# Positive splittings stop at second order: margin comments and five changes

**The statement.** Let $H=T+V$, with $T=-(\hbar^2/2\mu)\,\partial_r^2$ and a smooth potential $V(r)$. Let $\tau$ be an imaginary-time step with the dimension of an inverse energy, and form

$$S(\tau)=\prod_{i=1}^{s}e^{-a_i\tau T}e^{-b_i\tau V},\qquad \sum_i a_i=\sum_i b_i=1 .$$

The index increases from left to right, and the coefficients are real, with zeros allowed. The Sheng–Suzuki theorem says that if $S$ has order three or higher, then some $a_i<0$ and some $b_i<0$. A splitting with positive coefficients therefore stops at second order.

**The question.** Model the N₂ stretch as a harmonic mode of two atoms of mass 14 amu each, with reduced mass $\mu$ and an assumed quantum $\hbar\omega$ of 0.3 eV. All energies below belong to this model. The step is $\tau$ = 1 eV⁻¹. Which way, and how far, does the ground-state energy of the scheme move when

- (A) $T$ and $V$ exchange places,
- (B) the step is cut into three parts of adjustable length,
- (C) the step is halved,
- (D) the atoms are made heavier,
- (E) a commutator is admitted into the product?

## Comments on the statement

**At "order".** Order $p$ means that $S$ and $e^{-\tau H}$ agree through $\tau^p$ as formal power series in noncommuting $T$ and $V$. Each word, such as $TTV$, must then have the right coefficient separately.

To find the coefficients, associate with $S$ a staircase path from $(0,0)$ to $(1,1)$: $x$ advances by $a_1$, then $y$ by $b_1$, then $x$ by $a_2$, and so on. A letter $V$ taken from factor $i$ carries $b_i$. Two letters $T$ to its left carry $x^2/2$, with $x=a_1+\dots+a_i$. The coefficient of $(-\tau)^3\,TTV$ is thus $\frac12\int x^2dy$ along the path, and that of $(-\tau)^3\,VVT$ is $\frac12\int y^2dx$. In $e^{-\tau H}$ both equal $1/6$, so third order requires that both defects

$$\alpha=\frac12\int x^2\,dy-\frac16,\qquad \beta=\frac12\int y^2\,dx-\frac16 \tag{1}$$

vanish.

**At "some $a_i<0$ and some $b_i<0$".** Put $K=2(\alpha+\beta)$. Integration by parts gives $\int x^2dy=1-2\int xy\,dx$, and $\int x^2dx=1/3$. Together they give $K=\int(y-x)^2dx$. Since $y-x$ vanishes at both ends of the path, $\int(y-x)^2\,d(y-x)=0$, and so $K=\int(y-x)^2dy$ as well. Integrating each straight piece gives

$$K=\sum_i a_i\Big(u_i^2+\frac{a_i^2}{12}\Big)=\sum_i b_i\Big(v_i^2+\frac{b_i^2}{12}\Big), \tag{2}$$

where $u_i$ and $v_i$ are the values of $y-x$ at the midpoints of the horizontal and vertical pieces.

If no $a_i$ is negative, the first sum is strictly positive. If no $b_i$ is negative, the second is. Third order needs $K=0$, so it needs a negative member in each set, which proves the theorem. With $N$ positive $a_i$ and the rest zero, convexity of the cube also gives the bound

$$K\ge\frac1{12}\sum_i a_i^3\ge\frac1{12N^2}.$$

**At "positive".** In Fourier space $e^{-a\tau T}$ multiplies by $\exp(-a\tau\hbar^2k^2/2\mu)$. For $a>0$ this is a Gaussian random displacement of the walkers. For $a<0$ the multiplier exceeds 1, which the Fourier transform of a probability density cannot do. The branching factor $e^{-b\tau V}$ is a positive weight for either sign of $b$. A plain scheme, meaning one built from these displacements and weights without importance sampling, thus has all $a_i\ge0$ and $K>0$.

**At "second order".** Take a palindromic product, one that reads the same in both directions. Then $S(\tau)S(-\tau)=1$, and $H_\tau=-\tau^{-1}\ln S$ is even in $\tau$. By the Baker–Campbell–Hausdorff theorem its $\tau^2$ term is a combination of two double commutators. The words $TTV$ and $VVT$ fix their coefficients:

$$H_\tau=H+\tau^2\big(\alpha\,[T,[T,V]]+\beta\,[V,[V,T]]\big)+O(\tau^4). \tag{3}$$

A positive splitting can remove either term, but not both, because $\alpha+\beta>0$.

Define the growth energy of an infinite population as $E_\tau=-\tau^{-1}\ln\Lambda$. Here $\Lambda$ is the eigenvalue of $S$ whose eigenfunction tends to the ground state as $\tau\to0$. Let that state be nondegenerate, with energy $E_0$ and finite expectation values. In it $\langle[H,[T,V]]\rangle=0$, so the two double commutators have the same mean. With $[V,[V,T]]=-\hbar^2V'^2/\mu$, first-order perturbation theory gives

$$\delta E\equiv E_\tau-E_0=-\frac K2\,\tau^2\,\frac{\hbar^2}{\mu}\langle V'^2\rangle+O(\tau^4). \tag{4}$$

The quantity that proves the theorem also sets the bias. At small $\tau$, a positive palindromic splitting gives a growth energy that is too low.

## Comments on the oscillator

**The tool for predicting.** Measure energy in $\hbar\omega$ and write $q=r/\ell$, where $\ell=\sqrt{\hbar/\mu\omega}$ = 0.0446 Å. The step becomes $h=\tau\hbar\omega$ = 0.30, and $E_0$ is 150 meV. With $T=-\frac12\partial_q^2$ and $V=\frac12q^2$, the commutators are $[T,[T,V]]=-2T$ and $[V,[V,T]]=-2V$. Equation (3) becomes

$$H_\tau=(1-2\alpha h^2)\,T+(1-2\beta h^2)\,V+O(h^4).$$

Its ground state is a Gaussian $e^{-q^2/2w}$, where $w$ is the variance of the walker distribution. Up to terms in $h^4$,

$$\varepsilon\equiv\frac{\delta E}{E_0}=-(\alpha+\beta)h^2=-\frac K2h^2,\qquad w-1=-(\alpha-\beta)h^2 . \tag{5}$$

The energy responds to the sum of the defects, and the width to their difference.

**The tool for calculating.** Write a Gaussian as $\xi^{-1/2}\exp(-\eta q^2/2\xi)$, so that $w=\xi/\eta$. Diffusion and branching preserve this form and act on the column $(\xi,\eta)$ as

$$e^{-tT}:\begin{pmatrix}1&t\\0&1\end{pmatrix},\qquad e^{-tV}:\begin{pmatrix}1&0\\t&1\end{pmatrix}.$$

A negative $t$ is admitted as long as $w$ stays positive, as it does for the eigenfunctions used below. The product $S$ becomes a matrix $M$ of determinant 1. An eigenvector with eigenvalue $e^{h\Omega}>1$ gives $\Lambda=e^{-h\Omega/2}$, so

$$\cosh h\Omega=\tfrac12\operatorname{tr}M,\qquad \varepsilon=\Omega-1 . \tag{6}$$

Each product below has a half trace of the form $1+\frac12h^2+(\frac1{24}-\frac K2)h^4+Ch^6$. Matching powers in (6) gives

$$\varepsilon=-\frac K2h^2+\Big(C-\frac1{720}+\frac K{12}-\frac{K^2}8\Big)h^4+O(h^6). \tag{7}$$

## Change A: exchange $T$ and $V$

**Reasoning.** Start from $S_2(\tau)=e^{-\tau V/2}e^{-\tau T}e^{-\tau V/2}$. Equation (1) gives $\alpha=1/12$ and $\beta=-1/24$, hence $K=1/12$. The exchange swaps $\alpha$ and $\beta$, which keeps their sum and reverses their difference. By (5) the bias should stay at −0.562 meV. The variance should go from 1.12 % too small to the same amount too large.

**Calculation.** For $S_2$,

$$M=\begin{pmatrix}1+h^2/2&h\\h+h^3/4&1+h^2/2\end{pmatrix},$$

and the exchange swaps the off-diagonal entries. The trace is unchanged at any step, and both orderings give $\delta E$ = −0.557 meV. The eigenvector has $w=\sqrt{M_{12}/M_{21}}$, which changes from $(1+h^2/4)^{-1/2}$ to $(1+h^2/4)^{1/2}$. The error of the variance moves from −1.11 % to +1.12 %.

## Change B: cut the step into three

**Reasoning.** The triple jump is $S_2(\theta\tau)\,S_2((1-2\theta)\tau)\,S_2(\theta\tau)$, with $\theta>0$. Its diffusion coefficients are $\theta,\ 1-2\theta,\ \theta$. Its branching coefficients are $\theta/2,\ (1-\theta)/2,\ (1-\theta)/2,\ \theta/2$.

The leading terms of the three logarithms are multiples of $H$ and commute, so their cubic terms add. Both $\alpha$ and $\beta$ are multiplied by $2\theta^3+(1-2\theta)^3$, and

$$K=\frac{2\theta^3+(1-2\theta)^3}{12},\qquad \frac{dK}{d\theta}=\frac{(3\theta-1)(1-\theta)}2 .$$

Equal thirds attain the bound for $N=3$, namely $K=1/108$. Raising $\theta$ from there lowers the energy. For $1/2<\theta\le1$ one diffusion coefficient is negative, but no branching coefficient is. The second sum in (2) keeps $K$ positive, and the bias goes on growing in magnitude.

Beyond $\theta=1$ both sets contain a negative member, and $K$ falls. It crosses zero at the Forest–Ruth value $\theta_{\rm FR}=1/(2-2^{1/3})$ = 1.3512. There the middle diffusion coefficient is −1.7024, and the two inner branching coefficients are −0.1756. Both defects vanish, and since $H_\tau$ is even in $\tau$, the order is four. For larger $\theta$ the leading bias is positive.

**Calculation.** Multiplying the seven matrices gives the half trace stated above, with this $K$ and

$$C=\tfrac18\,\theta^3(1-2\theta)(1-\theta)^2 .$$

The last three columns give $\delta E$ in meV.

| $\theta$ | Negative coefficients | $K$ | From (5) | From (7) | From (6) |
|---|---|---|---|---|---|
| $1/3$ | none | 0.00926 | −0.0625 | −0.0624 | −0.0624 |
| $1/2$ | none | 0.0208 | −0.141 | −0.140 | −0.140 |
| $3/4$ | diffusion | 0.0599 | −0.404 | −0.402 | −0.402 |
| $1$ | diffusion | 0.0833 | −0.562 | −0.557 | −0.557 |
| $\theta_{\rm FR}$ | both kinds | 0 | 0 | −0.0804 | −0.0792 |
| $3/2$ | both kinds | −0.104 | +0.703 | +0.433 | +0.438 |

The bias deepens up to $\theta=1$, then recovers and changes sign, as predicted. In every row the $h^4$ term of (7) brings the prediction closer to the result of (6).

The plot below follows $\delta E$ from (5), (6) and (7) as $\theta$ varies, with $\hbar\omega$ = 0.3 eV and $h$ = 0.30 held fixed. For $\theta\le1/2$, where no coefficient is negative, the bias comes closest to zero at equal thirds but does not reach it. The leading term (5) crosses zero at $\theta_{\rm FR}$, while the full result, which (7) follows closely, is still negative there and changes sign at a slightly larger $\theta$.

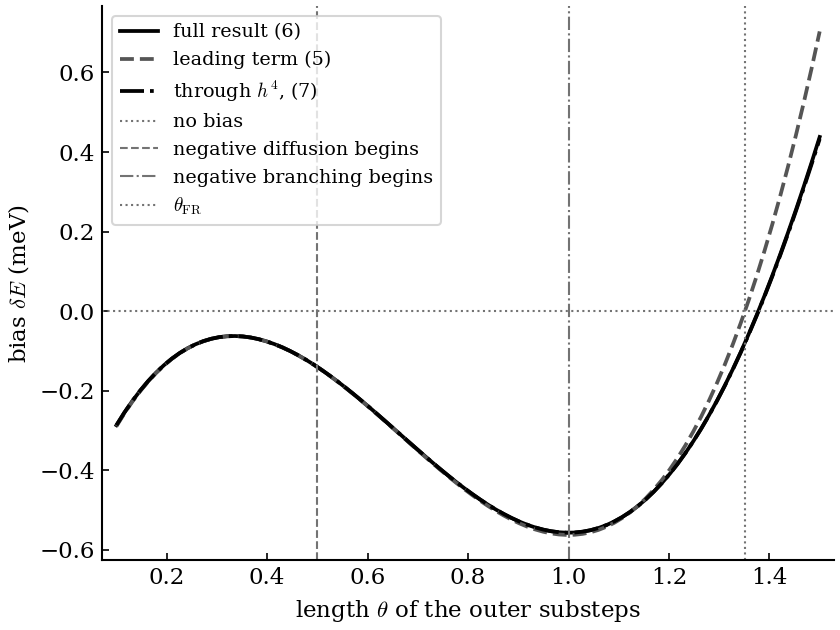

**At the Forest–Ruth row.** This entry is an eigenvalue of the operator product, and walkers cannot produce it factor by factor. A walker at the origin has $w=0$. After the forward diffusion, the next branching and the backward diffusion, its variance would be

$$w=\frac{\theta h}{1-\theta(\theta-1)h^2/2}-(2\theta-1)h ,$$

which is −0.0965 at $\theta_{\rm FR}$. The ratio $w/h$ decreases towards $1-\theta_{\rm FR}<0$ as $h\to0$, so a smaller step leaves the variance negative.

## Change C: halve the step

**Reasoning.** Compare equal thirds with Forest–Ruth, both of which have three diffusion factors. The first has $K>0$, so its negative bias should shrink by a factor of 4. The second has $K=0$, and (7) leaves $\varepsilon=(C_{\rm FR}-1/720)h^4$. Here $C_{\rm FR}<0$, because $1-2\theta_{\rm FR}<0$, and the whole coefficient is −0.0661. This bias is also negative and should shrink by a factor of 16. Both energies should rise.

**Calculation.** By (6), the bias of equal thirds goes from −0.0624 to −0.0156 meV, a factor of 4.00. The Forest–Ruth bias goes from −0.0792 to −0.00500 meV, a factor of 15.8.

The ranking reverses: the fourth-order product has the larger error at the full step and the smaller error at the half step. Equal thirds have $C=C_{1/3}=1/(2\cdot3^6)$, so the two half traces agree at

$$h_\times^2=\frac{1}{216\,(C_{1/3}-C_{\rm FR})}.$$

This gives $h_\times$ = 0.266, or $\tau$ = 0.887 eV⁻¹. Below this step Forest–Ruth is the more accurate of the two.

## Change D: make the atoms heavier

**Reasoning.** Raise both masses from 14 to 15 amu at fixed force constant and fixed $\tau$. Then $\omega\propto\mu^{-1/2}$. A relative bias proportional to $h^p$ gives

$$\delta E\propto\tau^p(\hbar\omega)^{p+1}\propto\mu^{-(p+1)/2}.$$

Both negative biases should move towards zero. The predicted reduction is 9.83 % for $S_2$, where $p=2$, and 15.8 % for Forest–Ruth, where $p=4$.

**Calculation.** The reduced step becomes $h$ = 0.290, and $E_0$ falls to 145 meV. Equation (6) gives a bias of −0.502 meV for $S_2$, a reduction of 9.77 %. For Forest–Ruth it gives −0.0667 meV, a reduction of 15.8 %.

The bias therefore does not cancel in the isotope shift of the zero-point energy. The lighter molecule is lowered more, so $S_2$ underestimates the shift of 5.09 meV by 0.0544 meV.

## Change E: admit a commutator

**Reasoning.** The theorem presupposes that each exponent is a multiple of $T$ or of $V$. Take branching coefficients $1/6,\ 2/3,\ 1/6$, separated by two diffusion factors with coefficient $1/2$. Equation (1) gives $\alpha=0$ and $\beta=1/72$, so the whole defect sits in $[V,[V,T]]$, which is a function of position.

Now multiply the middle branching factor by

$$\exp\big(g\tau^3[V,[V,T]]\big)=\exp\big(-g\tau^3\hbar^2V'^2/\mu\big).$$

This is a positive weight that lies outside the premise of the theorem. In (3) it replaces $\beta$ by $\beta-g$, so that $\varepsilon=(g-1/72)h^2$ at leading order. Raising $g$ should raise the energy, from a bias of −0.188 meV at $g=0$ to the opposite value at $g=1/36$. At $g=1/72$ both commutator terms vanish, and the order is four with forward diffusion throughout.

**Calculation.** The middle branching matrix has $t=\frac23h+2gh^3$, and

$$\tfrac12\operatorname{tr}M=1+\frac{h^2}2+\Big(\frac1{36}+g\Big)h^4+\frac g{12}h^6 .$$

Equation (6) gives −0.187 meV at $g=0$ and +0.186 meV at $g=1/36$. At $g=1/72$, equation (7) applies with $K=0$ and $C=1/864$, and its leading term is $\varepsilon=-h^4/(6\cdot6!)$. The bias from (6) is then −2.80 × 10⁻⁴ meV, smaller in magnitude than the Forest–Ruth bias at the same step by a factor of 283.